# Patch renormalisation at van Hove filling: limits and scaling

## Two logarithms

**Student:** You want to replace a whole Fermi surface by two patches. What singles them out?

**Lecturer:** The density of states. Take a cuprate-type model band of spin-1/2 electrons on a square lattice of unit spacing,

$$\varepsilon=-2t(\cos k_x+\cos k_y)-4t'\cos k_x\cos k_y ,$$

and write $r=-2t'/t$ and $\kappa=\sqrt{1-r^2}$, with $t>0$ and $0\le r<1$. Van Hove filling puts the chemical potential at $4t'$, the energy of the saddle points $X=(\pi,0)$ and $Y=(0,\pi)$. We keep a disc of radius $q_0$ around each, with the quadratic dispersion in polar coordinates,

$$\xi_{X,Y}=tq^2(r\mp\cos2\theta).$$

At small $|\xi|$ the density of states per patch and spin is

$$N(\xi)=\nu\,\operatorname{arcosh}\!\left(\frac{\kappa^2tq_0^2}{|\xi|}+r\operatorname{sgn}\xi\right)\simeq\nu\ln\frac{\Lambda}{|\xi|},\qquad \nu=\frac{1}{4\pi^2t\kappa},\quad \Lambda=2\kappa^2tq_0^2 .$$

We use the logarithmic form up to $\Lambda$. The Cooper bubble $y$ is the integral of $N(\xi)/(2|\xi|)$ over $|\xi|>E$, where $E$ is the running energy:

$$y=\tfrac12\nu L^2,\qquad L=\ln(\Lambda/E).$$

**Student:** At $r=0$ we have $\xi_Y=-\xi_X$, so the particle-hole bubble between $X$ and $Y$ equals $y$. But any $t'$ spoils that nesting. Why keep this bubble?

**Lecturer:** Because one logarithm survives. The bubble $\Pi$ integrates $1/|\xi_X-\xi_Y|$ with measure $\mathrm d^2q/(2\pi)^2$ over states with $\xi_X\xi_Y<0$ and $|\xi_X-\xi_Y|>2E$. The first condition means $|\cos2\theta|>r$. For $E<rtq_0^2$ the radial integral leaves

$$\frac{\mathrm d\Pi}{\mathrm dL}=\frac{1}{16\pi^2t}\int_{|\cos2\theta|>r}\frac{\mathrm d\theta}{|\cos2\theta|}=\nu L_*,\qquad L_*=\kappa\operatorname{artanh}\kappa .$$

The nesting parameter $d=\mathrm d\Pi/\mathrm dy$ is therefore 1 at $r=0$, and $L_*/L$ at low energy for $r>0$. Our model joins these forms where they meet:

$$d=\min(1,\,L_*/L).$$

The crossover has the limits

$$L_*\simeq\ln\frac2r-r^2\left(\frac12\ln\frac2r+\frac14\right)\quad(r\to0),\qquad L_*\simeq\kappa^2+\frac{\kappa^4}{3}\quad(r\to1).$$

For small $r$, nesting is lost at $E_*=\Lambda e^{-L_*}\simeq r\Lambda/2$. For $r\to1$ the nested range of $L$ shrinks to zero.

**Student:** You have dropped the uniform particle-hole bubble, and you have tuned the filling perfectly.

**Lecturer:** Both are premises. The model keeps the two bubbles that have a squared logarithm at $r=0$. To logarithmic accuracy the uniform bubble is the density of states, $\nu L$, so beyond the crossover its slope is $1/L_*$ times that of $\Pi$.

A shift $\delta\mu$ of the chemical potential changes $\mathrm dy/\mathrm dL$ from $\nu L$ to $\nu\ln(\Lambda/\sqrt{|E^2-\delta\mu^2|})$. This is $\nu(L+\delta\mu^2/2E^2)$ for $E\gg|\delta\mu|$, and it saturates for $E\ll|\delta\mu|$. We require $|\delta\mu|\ll E$.

## The flow and its single parameter

**Lecturer:** There are four couplings, positive when repulsive. The coupling $g_1$ exchanges two electrons between patches, $g_2$ scatters electrons that stay on their different patches, $g_3$ transfers a pair between patches, and $g_4$ acts within one patch.

They are energies, while $y$ is an inverse energy. For a Hubbard repulsion $U>0$ all four start at $U$, so we measure them in units of $U$ and let a dot denote the derivative with respect to $z=Uy$. We adopt the one-loop equations for $n$ equivalent patches, with $g_i(0)=1$:

$$\begin{aligned}
\dot g_1&=2d\,g_1(g_2-g_1),\\
\dot g_2&=d\,(g_2^2+g_3^2),\\
\dot g_3&=-(n-2)g_3^2-2g_3g_4+2d\,g_3(2g_2-g_1),\\
\dot g_4&=-(n-1)g_3^2-g_4^2 .
\end{aligned}\tag{1}$$

The square lattice has $n=2$, and a hexagonal band with three saddle points has $n=3$.

**Student:** That still leaves $U$, $t$, $t'$ and the cutoff. Where is the scaling?

**Lecturer:** With $u=U\nu$ we have $z=uL^2/2$ and $d=\min(1,\rho/\sqrt{2z})$, where $\rho=\sqrt u\,L_*$. At fixed $n$, the position $z_c$ of a divergence thus depends on $\rho$ alone:

$$L_c=\sqrt{2z_c(\rho)/u},\qquad E_c=\Lambda e^{-L_c}.$$

**Student:** Everything starts repulsive. Why should anything diverge, let alone turn attractive?

**Lecturer:** Follow the signs. The derivatives of $g_1$ and $g_3$ are proportional to these couplings, so both stay positive. Also $g_1$ cannot overtake $g_2$, since $\dot g_1=0<\dot g_2$ where they are equal. Next, $\dot g_2\ge d\,g_2^2$ gives

$$\frac1{g_2}\le1-p,\qquad p=\int_0^z d\;\mathrm dz=U\Pi .$$

Since $p$ grows without bound, the flow ends at a finite $z_c$.

Suppose the decreasing coupling $g_4$ stayed finite there. Then $\int g_3^2\,\mathrm dz$ would be finite, and the second and third equations would give $g_3\ge\text{const}\times g_2^2$ with a positive constant. That makes $\int g_2^2\,\mathrm dz$ finite too, so no coupling could diverge. Hence $g_4\to-\infty$, while $g_3>0$.

**Student:** Attraction within a patch sounds like s-wave pairing.

**Lecturer:** The pair amplitudes $\Delta_a$ on the patches see the matrix $M$ with $g_4$ on the diagonal and $g_3$ elsewhere; the terms of (1) without $d$ are $\dot M=-M^2$. The uniform vector has eigenvalue $s=g_4+(n-1)g_3$. The $n-1$ vectors with $\sum_a\Delta_a=0$ have the lower eigenvalue $-\lambda$, where $\lambda=g_3-g_4$. From (1),

$$\dot\lambda=\lambda^2+2d\,g_3(2g_2-g_1),\qquad \dot s=-s^2+2(n-1)d\,g_3(2g_2-g_1).\tag{2}$$

So $\lambda$ starts at zero, nesting makes it positive, and the Cooper term amplifies it. For $n=2$ its eigenvector is $(1,-1)$, which changes sign under a quarter turn: $d_{x^2-y^2}$ pairing.

## Large $\rho$: the nested regime

**Student:** An inequality gives me no scale. Can you solve anything?

**Lecturer:** Take $n=2$ and $d=1$. The derivative of $g_2+g_4-2g_1$ is proportional to this combination, so it stays zero. With $k=(g_2-g_4)/2$ the flow reduces to

$$\dot g_1=2kg_1,\qquad \dot g_3=6kg_3,\qquad \dot k=k^2+g_1^2+g_3^2 .$$

The first two give $g_3=g_1^3$. The third becomes a linear equation for $k^2$ as a function of $g_1$, solved by $k^2=g_1^2+(g_1^6-6g_1)/5$. Therefore $z_c$ equals

$$C=\int_1^\infty\frac{\mathrm dg_1}{2g_1\sqrt{g_1^2+(g_1^6-6g_1)/5}},$$

which is 0.483, and

$$L_c=\sqrt{2C/u}.\tag{3}$$

This holds if the divergence comes before nesting is lost, that is, for $\rho^2\ge2C$. The crossover coupling is $u_\times=2C/L_*^2$, which vanishes as $2C/\ln^2(2/r)$ for $r\to0$.

## Small $\rho$: weak nesting

**Student:** At $d=0$ your $\lambda$ stays zero forever. How can you expand about a flow that never diverges?

**Lecturer:** Expand $w=\exp(-\int_0^z\lambda\,\mathrm dz)$, which turns the pole into a zero. Equations (1) and (2) give

$$\ddot w=-2d\,(2g_2-g_1)\,g_3w,\qquad \frac{\mathrm d}{\mathrm dz}\ln(g_3w)=-s+2d\,(2g_2-g_1).$$

At $d=0$ we have $s=n/(1+nz)$, $g_3w=1/(1+nz)$ and $2g_2-g_1=1$. For weak nesting, $p\ll1$, we take $\ddot w$ to first order in $d$. It already carries a factor $d$, so insert these values and integrate twice from $w=1$, $\dot w=0$. At this order the zero of $w$ obeys

$$\int_0^{z_c}\frac{2d\,(z_c-z)}{1+nz}\,\mathrm dz=1.\tag{4}$$

For a small constant $d$ this reads $(2d/n)[(z_c+1/n)\ln(1+nz_c)-z_c]=1$, so

$$z_c\simeq\frac{n}{2d\,[\ln(nz_c)-1]}\sim\frac{n}{2d\ln(1/d)} .$$

Then $p=d\,z_c$ vanishes as $1/\ln(1/d)$, as required.

**Student:** But your $d$ runs.

**Lecturer:** Then put $\ell=\sqrt{2z}$ and $d=\rho/\ell$. For $n=2$, equation (4) becomes $\rho[(1+\ell_c^2)\arctan\ell_c-\ell_c]=1$. At large $\ell_c$ the bracket is $\pi\ell_c^2/2-2\ell_c$, giving $\ell_c\simeq\sqrt{2/(\pi\rho)}+2/\pi$, or

$$L_c\simeq\sqrt{\frac{2}{\pi L_*}}\;u^{-3/4}+\frac2\pi\,u^{-1/2}.\tag{5}$$

Here $p\simeq\rho\ell_c$ vanishes as $\rho^{1/2}$. The initial stretch with $d=1$ changes (4) at order $\rho^2\ell_c^2\sim\rho$, below the correction kept, of relative order $\rho^{1/2}$. In the two-bubble model, losing nesting thus changes $L_c\propto u^{-1/2}$ into $L_c\propto u^{-3/4}$.

## Which susceptibility wins

**Student:** Nesting also drives a spin-density wave. Why should pairing win?

**Lecturer:** Compare exponents. Near $z_c$ try the ray $g_i=G_i/(z_c-z)$ with $G_1=0$, taking $d$ at its value at $z_c$. For $n=2$, with $x=2dG_2$, equations (1) give

$$G_4=x-\tfrac12,\qquad G_3=\sqrt{\tfrac14-x^2},\qquad (1-4d^2)x^2-2x+d^2=0 .$$

The root between 0 and 1/2 is

$$x=\frac{d^2}{1+\sqrt{1-d^2+4d^4}} .$$

It satisfies $x\le1/3$, because the radicand exceeds $(3d^2-1)^2$ by $5d^2(1-d^2)\ge0$.

Linearising about the ray in the variable $-\ln(z_c-z)$ gives four growth rates. One is $+1$ and shifts $z_c$, and one is $x-1<0$ and belongs to $g_1$. The other two have sum $-2-x$ and product $4G_3^2(1-x+4d^2x)>0$, so the ray attracts nearby flows.

The one-loop vertices for pairing and for spin order at $(\pi,\pi)$ obey $\dot\Gamma_P=\lambda\Gamma_P$ and $\dot\Gamma_S=d(g_2+g_3)\Gamma_S$. The susceptibilities obey $\dot\chi_P\propto\Gamma_P^2$ and $\dot\chi_S\propto d\,\Gamma_S^2$. Their singular parts therefore scale as $(z_c-z)^{1-2\alpha}$, with

$$\alpha_P=G_3-G_4,\qquad \alpha_S=d(G_2+G_3),\qquad \alpha_P-\alpha_S=(1-d)G_3+\tfrac12(1-3x).$$

Pairing has the larger exponent for every $d<1$.

**Student:** And at $d=1$ it doesn't.

**Lecturer:** There they tie, at $(1+\sqrt5)/6$. Just below, the difference opens as $(5+2\sqrt5)(1-d)/12$. For small $d$,

$$\alpha_P\simeq1-\frac{d^2}{2},\qquad \alpha_S\simeq\frac d2+\frac{d^2}{4}.$$

The spin susceptibility stays finite when $\alpha_S<1/2$. Equality requires $x=1-1/\sqrt2$, so this crossover lies at $d_S=(8\sqrt2-10)^{-1/2}$, which is 0.872.

The exponents $\alpha_P$ and $\alpha_S$ on the ray for $n=2$ are plotted against $d$; a susceptibility diverges where its curve lies above the line at 1/2. Pairing stays above that line throughout, falling from 1 as nesting improves, while the spin exponent rises from zero and crosses it only at $d_S$. Beyond $d_S$ both susceptibilities diverge, with pairing ahead until the curves meet at $d=1$, at the value 0.539.

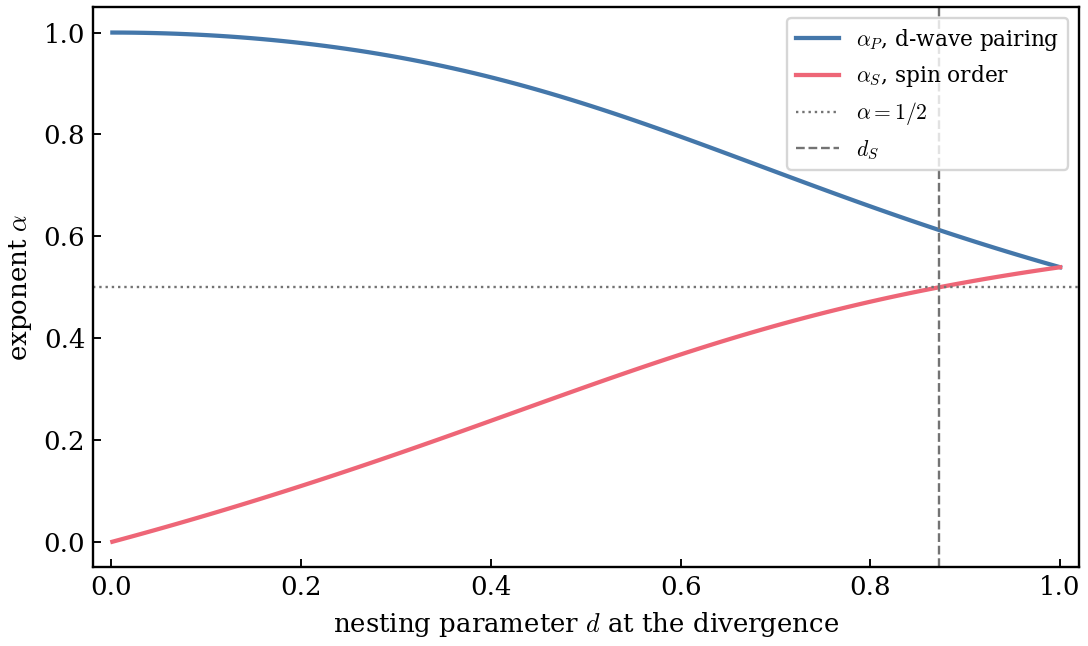

**Student:** Does a third patch change more than coefficients?

**Lecturer:** It makes the pairing channel degenerate. For small $d$ the ray has $G_3\simeq1/n$ and $G_2\simeq d/n^2$. Equation (2) gives $\alpha_P=\alpha_P^2+4dG_2G_3$, so $\alpha_P\simeq1-4d^2/n^3$ still exceeds $\alpha_S\simeq d/n$. But for saddle points in the directions $\theta_a=2\pi a/3$, the zero-sum vectors form a doublet, $\cos2\theta_a$ and $\sin2\theta_a$.

Take a mean-field free energy whose quartic term is a positive multiple of $\sum_a|\Delta_a|^4$. At fixed $\sum_a|\Delta_a|^2$ it is smallest for equal moduli. Three equal moduli that sum to zero form an equilateral triangle, so $\Delta_a\propto e^{\pm2i\theta_a}$: the $d\pm id$ state.

## Numbers for the square lattice

**Student:** So where does $t'/t=$ −0.2 fall?

**Lecturer:** It has $r=$ 0.40 and $L_*=$ 1.44, so $u_\times=$ 0.47, corresponding to $U/t=$ 17. Assume the model parameters $t=$ 0.3 eV, $U/t=$ 2 and $q_0=$ 1. Then $\Lambda=$ 504 meV and $E_*=$ 120 meV. The coupling is $u=$ 0.0553, below $u_\times$, and $\rho=$ 0.338.

Integrating (1) numerically with the running $d$, and extrapolating $1/\lambda$ linearly to zero, gives $z_c=$ 0.98.

| Treatment | $L_c$ | $E_c$ (meV) |
|---|---|---|
| Nested law (3) | 4.2 | 7.7 |
| Integrated flow (1) | 6.0 | 1.3 |
| Weak-nesting law (5) | 8.5 | 0.098 |

**Student:** Neither of your limits reproduces it.

**Lecturer:** It lies between them. Law (3) needs $d=1$, whereas $d$ has fallen to 0.24 at the divergence. Law (5) needs $p\ll1$, whereas $p$ has reached 0.42.

At this $d$ the ray has $G_3=$ 0.50 and $G_4=$ −0.47, with $\alpha_P=$ 0.97 and $\alpha_S=$ 0.13. The d-wave susceptibility diverges and the spin susceptibility stays finite. These results belong to the one-loop, two-bubble model, which omits a uniform bubble of relative slope $1/L_*=$ 0.70 and requires $|\delta\mu|\ll$ 1.3 meV.